**Question: Sputtering threshold for H⁺ on silicon when the ion has to bounce first**

H⁺ ions hit a silicon surface at normal incidence. I want the threshold for one path: the ion backscatters head-on from a deeper atom, then hits a surface atom head-on from below and knocks it out.

Data:
• ion mass M₁ = 1.007 amu
• mean silicon atom mass M₂ = 28.09 amu
• surface binding energy U_s = 5 eV (assumed)

The largest energy share passed on in one collision is g = 4M₁M₂/(M₁+M₂)², so I tried U_s/g = 37.4 eV. But the first atom hit moves into the solid. What is the correct threshold, and with what energy does the surface atom leave if the ion arrives with 60 eV?

**Answer**

Your U_s/g is the energy the ion needs on its way out. The incident energy must be higher, because the bounce costs some of it.

**Premises.** Both collisions are elastic, between two free particles, with the struck atom at rest. The ion loses no energy between them, and the sideways offset that takes it past the surface atom on the way in is ignored. The ejected atom moves along the outward normal and pays U_s to leave.

**1. One head-on collision**

Count inward velocities as positive. The ion has velocity v before the collision and v₁ after it; the atom gets v₂.

Momentum: M₁(v − v₁) = M₂v₂
Energy: M₁(v² − v₁²) = M₂v₂²

Dividing the second by the first (v₂ ≠ 0) gives v + v₁ = v₂, hence

v₁ = v (M₁ − M₂)/(M₁ + M₂)
v₂ = 2M₁v/(M₁ + M₂)

Since M₁ < M₂, v₁ is negative: the ion turns back. With E = M₁v²/2, the atom receives

M₂v₂²/2 = [4M₁M₂/(M₁+M₂)²] E = gE,

and the ion keeps (1 − g)E.

**2. Two collisions in a row**

The returning ion meets a surface atom of the same mass M₂, so it passes on the same share g of what it still has:

T = g(1 − g)E

This atom moves outward. It escapes with energy left over if T > U_s, so

**E_th = U_s/[g(1 − g)]**

**3. Numbers**

g = 4 × 1.007 amu × 28.09 amu / (1.007 amu + 28.09 amu)² = 0.1336
1 − g = 0.8664

E_th = 5 eV / (0.1336 × 0.8664) = **43.2 eV**

Check: an ion arriving with E_th returns from the bounce with (1 − g)E_th = 37.4 eV. That is your U_s/g.

Compared with your U_s/g, the threshold E_th is higher at every ion mass M₁ plotted, with M₂ = 28.09 amu and U_s = 5 eV held fixed. The gap is smallest for H⁺, at the left edge, and widens for heavier ions: U_s/g keeps falling, while E_th passes through a minimum and rises again because the bounce leaves the ion a smaller share of its energy.

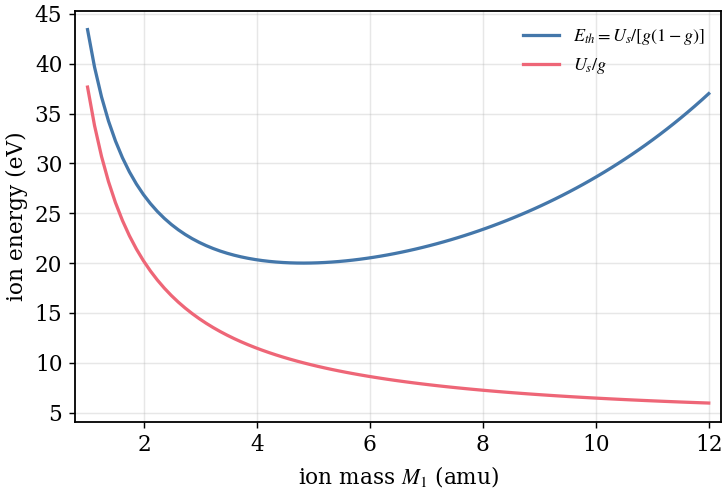

**4. An ion arriving with 60 eV**

This is above E_th, so the path is open:

• ion after the bounce: (1 − g)E = 52.0 eV
• surface atom after the hit: T = g × 52.0 eV = 6.95 eV
• surface atom outside: T − U_s = **1.95 eV**

Both bold energies belong to this model with its assumed U_s. At fixed masses E_th is proportional to U_s, so another binding energy simply rescales the threshold.